Directional Young's modulus of a tetragonal solder grain

STATEMENT

Let a uniaxial load act on a tetragonal grain along the unit vector u = (l, m, n), whose components are the direction cosines to the crystal axes a, b and c. The Young's modulus E in that direction obeys

1/E = S11 (l⁴ + m⁴) + S33 n⁴ + (2 S12 + S66) l²m² + (2 S13 + S44) n²(1 − n²).   (1)

With θ the angle between u and c, and φ the azimuth of u about c measured from a, the same result reads

1/E = S11 sin⁴θ + S33 cos⁴θ + (2 S13 + S44) sin²θ cos²θ − (J/4) sin⁴θ sin²2φ,   (2)

J = 2 S11 − 2 S12 − S66.

The S values are the elastic compliances in the convention below.

PREMISES AND CONVENTIONS

P1. The grain is a homogeneous single crystal under uniform stress. Its strains are small and depend linearly on stress. The symbol ε denotes the elastic strain alone; thermal, plastic and creep strains are not part of it.

P2. An elastic energy density exists.

P3. The elastic response is unchanged by a quarter turn about c and by a half turn about a. The axes x, y, z lie along a, b, c.

P4. Stress and strain are written as six-component columns:

σ1 = σxx, σ2 = σyy, σ3 = σzz, σ4 = σyz, σ5 = σxz, σ6 = σxy,
ε1 = εxx, ε2 = εyy, ε3 = εzz, ε4 = 2εyz, ε5 = 2εxz, ε6 = 2εxy.

The shear strains ε4, ε5 and ε6 are thus engineering shears, twice the tensor components. The linear law is εi = Σj Sij σj.

P5. Young's modulus is E = σ/εu, where σ is the uniaxial stress along u and εu is the elastic extension per unit length along u. The faces parallel to u carry no traction.

PROOF

Step 1. The compliance matrix

In the convention P4 the work per volume in a small strain change is Σi σi dεi, because each engineering shear counts both equal off-diagonal tensor terms. The existence of an energy density makes Sij = Sji, and the energy density is

U = ½ Σij Sij σi σj.

A symmetry operation replaces the stress by its rotated form and must leave U unchanged for every stress.

The half turn about a maps (x, y, z) to (x, −y, −z). It reverses σ5 and σ6 and keeps the other four components. Every product of a reversed component with a kept one changes sign, so its coefficient vanishes:

Si5 = Si6 = 0 for i = 1, 2, 3, 4.

Two quarter turns about c make a half turn about c, which reverses σ4 and σ5 and keeps the others. Hence

Si4 = Si5 = 0 for i = 1, 2, 3, 6.

Together these conditions remove every coupling between a normal and a shear component, and every coupling between two different shears.

A single quarter turn about c replaces (σ1, σ2, σ3, σ4, σ5, σ6) by (σ2, σ1, σ3, σ5, −σ4, −σ6). Equality of U before and after gives

S22 = S11, S23 = S13, S55 = S44.

Six independent compliances remain, and the linear law becomes

ε1 = S11 σ1 + S12 σ2 + S13 σ3
ε2 = S12 σ1 + S11 σ2 + S13 σ3
ε3 = S13 (σ1 + σ2) + S33 σ3
ε4 = S44 σ4
ε5 = S44 σ5
ε6 = S66 σ6.   (3)

Step 2. The uniaxial stress in crystal axes

The stress tensor of a uniaxial load along u is σij = σ ui uj. Its traction on a plane with unit normal v is σ u (u·v). This equals σu for v = u and vanishes for v perpendicular to u, as P5 requires. In column form,

(σ1, σ2, σ3, σ4, σ5, σ6) = σ (l², m², n², mn, ln, lm).   (4)

Step 3. The strains

Inserting (4) into (3) gives

ε1/σ = S11 l² + S12 m² + S13 n²
ε2/σ = S12 l² + S11 m² + S13 n²
ε3/σ = S13 (l² + m²) + S33 n²
ε4/σ = S44 mn
ε5/σ = S44 ln
ε6/σ = S66 lm.   (5)

Step 4. The extension along the load

For small strains the extension along u is εu = Σij εij ui uj. Each off-diagonal tensor component occurs twice in this sum, and the factor 2 is already contained in the engineering shear. Therefore

εu = l² ε1 + m² ε2 + n² ε3 + mn ε4 + ln ε5 + lm ε6.   (6)

Step 5. Collection of terms

Insert (5) into (6) and divide by σ. The contributions are:

• from S11: l⁴ + m⁴
• from S12: l²m² + m²l² = 2 l²m²
• from S13: n²(l² + m²) from the first two strains and the same again from the third, in total 2n²(l² + m²)
• from S33: n⁴
• from S44: m²n² + l²n² = n²(l² + m²)
• from S66: l²m².

Hence

1/E = S11 (l⁴ + m⁴) + S33 n⁴ + (2 S12 + S66) l²m² + (2 S13 + S44) n²(l² + m²).

Since u is a unit vector, l² + m² = 1 − n², and (1) follows.

Step 6. The angular form

Put l = sinθ cosφ, m = sinθ sinφ, n = cosθ. Then

l²m² = ¼ sin⁴θ sin²2φ,
l⁴ + m⁴ = (l² + m²)² − 2l²m² = sin⁴θ − ½ sin⁴θ sin²2φ.

The terms in sin²2φ add up to

¼ (2 S12 + S66 − 2 S11) sin⁴θ sin²2φ = −(J/4) sin⁴θ sin²2φ,

which gives (2). ∎

CONSEQUENCES

Axial loads. Along a, equation (1) gives E = 1/S11; along c it gives E = 1/S33.

Isotropic limit. Setting S33 = S11, S13 = S12 and S44 = S66 = 2(S11 − S12) makes J = 0 and 2 S13 + S44 = 2 S11. Equation (2) then reduces to 1/E = S11 (sin²θ + cos²θ)² = S11 for every direction.

Role of the half turn about a. If the quarter turn about c is kept but the half turn about a is dropped from P3, the quarter turn still permits S16 = −S26. The right side of (1) then gains the term 2 S16 lm(l² − m²). Premise P3 sets this term to zero.

Load midway between c and the basal plane. At θ = π/4, sin²θ = cos²θ = ½, and (2) becomes

1/E = ¼ [S11 + S33 + 2 S13 + S44 − (J/4) sin²2φ].   (7)

The angle to c alone therefore fixes E at this inclination if and only if J = 0. Otherwise the extremes over azimuth lie at φ = 0 and φ = π/4, where sin²2φ takes its end values 0 and 1, and at their symmetry equivalents.

Stability. The compliances must make U positive for every nonzero stress. Write σ1 = p + d, σ2 = p − d, σ3 = q. The normal-stress part of 2U is

2(S11 − S12) d² + 2(S11 + S12) p² + 4 S13 pq + S33 q².

It is positive for all nonzero (p, d, q) if and only if S11 > S12, S11 + S12 > 0 and (S11 + S12) S33 > 2 S13². The shear part requires S44 > 0 and S66 > 0.

NUMERICAL ILLUSTRATION: A BUMP GRAIN LOADED OBLIQUELY TO c

An indium bump grain is represented by a model tetragonal grain that satisfies P1 to P5. Its compliances are assumed, so the moduli below belong to the model:

S11 = 0.15 GPa⁻¹, S12 = −0.05 GPa⁻¹, S13 = −0.09 GPa⁻¹,
S33 = 0.2 GPa⁻¹, S44 = 0.15 GPa⁻¹, S66 = 0.08 GPa⁻¹.

These values satisfy all the stability conditions. The load makes an angle of 45° with c, and the uniaxial stress is 1 MPa.

First let the load lie in the plane of a and c, so that φ = 0. Then l² = n² = ln = ½ and m = 0. Equations (5) give

ε1 = ½σ(S11 + S13) = 3.00 × 10⁻⁵,
ε3 = ½σ(S13 + S33) = 5.50 × 10⁻⁵,
ε5 = ½σ S44 = 7.50 × 10⁻⁵.

By (6) the extension along the load is

εu = ½(ε1 + ε3 + ε5) = 8.00 × 10⁻⁵,

and the modulus is E = σ/εu = 12.5 GPa. Equation (7) gives the same value.

Now turn the load about c to φ = π/4 at the same inclination. Here J = 0.320 GPa⁻¹, and (7) gives E = 16.7 GPa. Since J is positive, these two values are the lower and upper limits of E over all azimuths at this inclination.

For comparison, the model grain has E = 6.67 GPa along a and E = 5 GPa along c. Both are smaller than either oblique value: the modulus at an intermediate angle need not lie between the moduli along the axes.

The plot below shows E from (2) against θ at the azimuths φ = 0 and φ = π/4, with the compliances of the model grain held fixed. The two curves start together at 1/S33 for a load along c and separate as the load tilts away from it. Each passes through a maximum at an intermediate angle, and the curve for φ = 0 then falls to 1/S11 at the a axis.

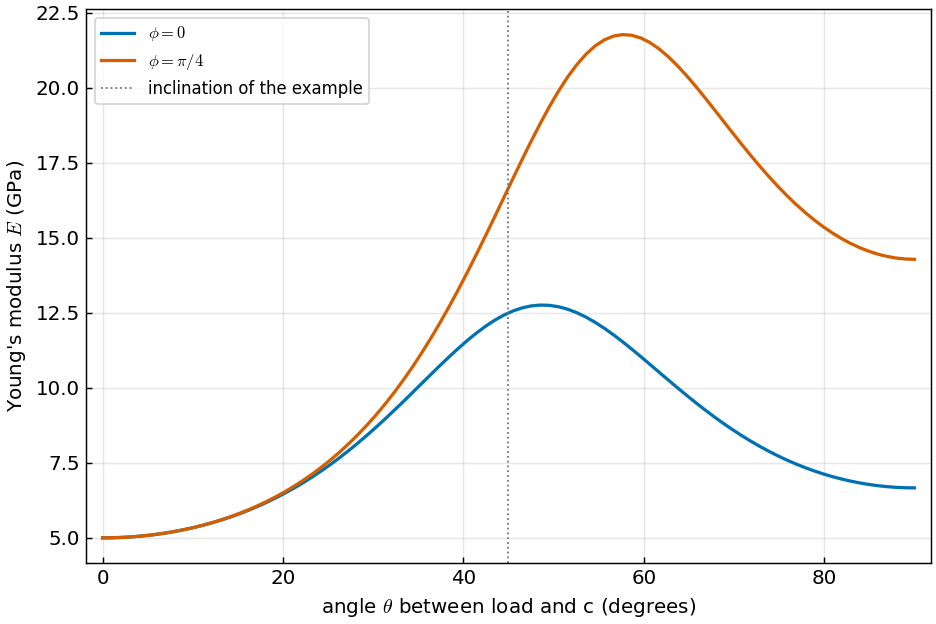

